Dear colleague,

A formula for the length of the loop-end zone in spacer patterning can be derived by assuming that the end of the mandrel, seen from above, is a semicircle. This letter follows that assumption through the derivation, replaces it by a semi-ellipse, and works out the change for quadruple patterning with a 60 nm mandrel and two spacers of 20 nm and 20 nm.

Premises and conventions

The mandrel has straight parallel flanks a distance m apart, and b = m/2. The x axis runs along its centre line towards the tip, with x = 0 where the flanks stop being straight. The y axis runs across it. All sidewalls are vertical, each film has the same thickness on every sidewall, and etch-back and pattern transfer move no edge. Neighbouring features do not touch the loop, and no gap inside it closes.

Each edge can then be labelled by its distance d from the original mandrel edge, measured along the normal, positive outwards and negative inwards. The first spacer occupies 0 < d < s₁. Once the mandrel is removed, the second spacer grows on both sidewalls of the first. When the first spacer is removed in turn, two nested loops remain:

inner loop: −s₂ < d < 0
outer loop: s₁ < d < s₁ + s₂

Every further generation adds its thickness to the outermost edge, because parallel curves share their normals and the distances along them add. After N generations the outermost edge lies at d = S, with S = s₁ + … + s_N.

Where the semicircle enters

For a semicircular end of radius b, every normal passes through the point x = 0, y = 0. Moving an edge by d along its normals changes its radius to b + d and leaves its centre in place. All arcs are therefore concentric, and all of them join their straight legs at x = 0. The mandrel tip is at x = b and the outermost edge reaches x = b + S. The curved zone runs from m/2 inside the mandrel tip to S beyond it, and its length is

L₀ = m/2 + S.

The two terms have different origins. The term S comes from conformal growth at the tip. The term m/2 is the length of the mandrel's own rounded end, and this is where the semicircle enters.

Dropping the assumption

Let the rounded end have length a instead of b, with the shape of a semi-ellipse:

x = a cos φ, y = b sin φ.

The tip is at φ = 0 and the upper flank begins at φ = π/2. The elongation is δ = a − b, positive for a pointed end and negative for a blunt one. The outward unit normal is (b cos φ, a sin φ)/w, with

w = √(b² cos² φ + a² sin² φ).

Moving the edge by d along this normal gives

X = a cos φ + d b cos φ / w
Y = b sin φ + d a sin φ / w.

For a = b we have w = b, and the equations return the concentric arcs of radius b + d. For a ≠ b, look at the two ends of the curve. At φ = π/2 the normal points straight across the line, so X = 0 and Y = b + d: every edge still leaves its straight leg at x = 0. At φ = 0 the normal points along the line, so X = a + d. For d > 0 both terms of X are largest at the tip, so no other point of the edge reaches further. With d = S the length becomes

L = a + S = m/2 + S + δ.

The correction is δ. It is linear in the elongation, with no higher terms, and it does not depend on the number or thickness of the spacers. Measured from the actual mandrel tip, the far boundary stays at S and the near boundary moves from m/2 to m/2 + δ.

What happens to the common centre

The radius of curvature of the edge at distance d is

ρ = w³/(ab) + d.

At the tip this is b²/a + d, and at the start of the flank it is a²/b + d. To first order in δ these are b − δ + d and b + 2δ + d. The centre of curvature belonging to the tip lies at x = a − b²/a, which is 2δ to first order. The rounded end thus loses its single centre of curvature at the same order at which the zone changes its length.

The inner edge at d = −s₂ remains smooth if s₂ is smaller than both b²/a and a²/b. In your setting this requires a rounded end longer than 24.5 nm and shorter than 45 nm.

Size of the correction in your setting

For the semicircle, L₀ = 70 nm. For the elliptical end I take an assumed length a = 33 nm, so δ = 3 nm. The zone is then 73 nm long, an increase of 4.3 percent. These values belong to the model end; your own value of a replaces the assumed one directly.

The innermost edge responds more strongly. Its radius at the tip is 10 nm for the semicircle and 7.27 nm for the ellipse. The reason is that the second spacer subtracts its full thickness from a radius that the elongation has already reduced.

What an uncorrected cut leaves behind

The same δ has two different consequences, depending on how the cut is positioned. Take first a cut without any margin.

Case 1: the cut is positioned from the actual mandrel tip. It begins m/2 inside the tip, at x = δ, although the curved zone begins at x = 0. A strip of length δ with slightly bent lines survives. Near the flank each edge is a parabola, set by its radius of curvature there, and at x = δ it has moved towards the centre line by approximately

e = δ² / [2(a²/b + d)].

The table compares this with the displacement obtained by solving X = δ for φ and inserting the result in Y. Both columns are in nm.

Edge | solved | parabola
d = −s₂ | 0.28 | 0.28
d = 0 | 0.12 | 0.12
d = s₁ | 0.080 | 0.080
d = s₁ + s₂ | 0.059 | 0.059

The innermost edge moves most, because its radius is smallest, yet even its displacement is less than a tenth of δ. The length error is first order in δ, while the line displacement it leaves behind is second order.

Case 2: the cut is positioned from the start of the rounded end, x = 0. Its near boundary is now correct, but it stops at x = b + S while the outer loop reaches b + S + δ. A cap of the outer loop survives beyond the cut. Its height along x is δ. Its width across the line follows from the radius of curvature at the tip:

c ≈ 2 √[2δ(b²/a + S)].

Solving X = b + S for φ gives a width of 39.8 nm in the model, and the approximation gives 40.2 nm. The cap is solid, because δ is smaller than the width s₂ of the outer line. To leading order in δ the width of the cap grows as the square root of δ, while its height is δ itself: a small elongation leaves a thin but wide fragment.

The size of the surviving cap, given by its width across the line and its height along x, is plotted against the length a of the rounded end, for m = 60 nm, s₁ = 20 nm and s₂ = 20 nm and a cut without margin. The width rises steeply as soon as a exceeds the semicircle's m/2 and then flattens, while the height grows in a straight line and stays far smaller.

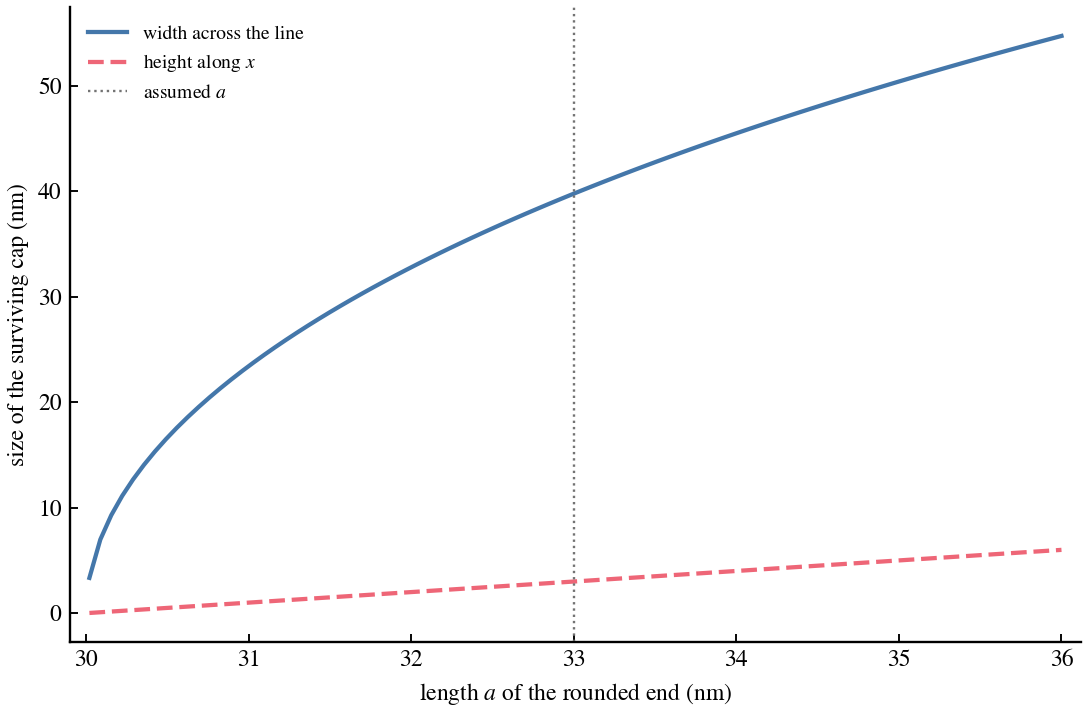

An error δ at the near boundary bends the surviving lines slightly, whereas the same error at the far boundary leaves a detached piece of line.

Adding the overlay margin

Let the cut extend by a margin g at each end, with an assumed g = 5 nm. If the cut was designed for the semicircle, the elongation uses up δ of the margin at the near end in case 1 and at the far end in case 2. What remains there for overlay is g − δ = 2 nm. To restore the full margin, that boundary has to move outwards from the cut by δ. The complete cut is then

m/2 + δ + S + 2g = 83 nm long.

For a blunt end δ is negative and the curved zone is shorter than L₀. In case 1 the cut designed for the semicircle then removes a length |δ| of straight line as well. In case 2 it extends |δ| further past the loop than intended.

How to obtain δ from a top view

Looking for the point where the flank begins to bend is a poor way to measure a, because the edge leaves the straight line quadratically. A better point on the ellipse is φ = π/3, where x = a/2 and y = (√3/2)b. The procedure is:

1. Measure the full width m on the straight part of the mandrel.
2. Find the place near the tip where the width has fallen to (√3/2)m, which is 52.0 nm here.
3. Measure the distance t from that place to the tip.

Then a = 2t and δ = 2t − m/2. The semicircle gives t = 15 nm and the assumed ellipse gives t = 16.5 nm. At fixed m, an error in t enters δ doubled, so the reading of t has to be twice as accurate as the value you want for δ.

With that reading, the corrected boundaries relative to the actual mandrel tip are 2t on the inside and s₁ + s₂ on the outside, with the overlay margin added at each end.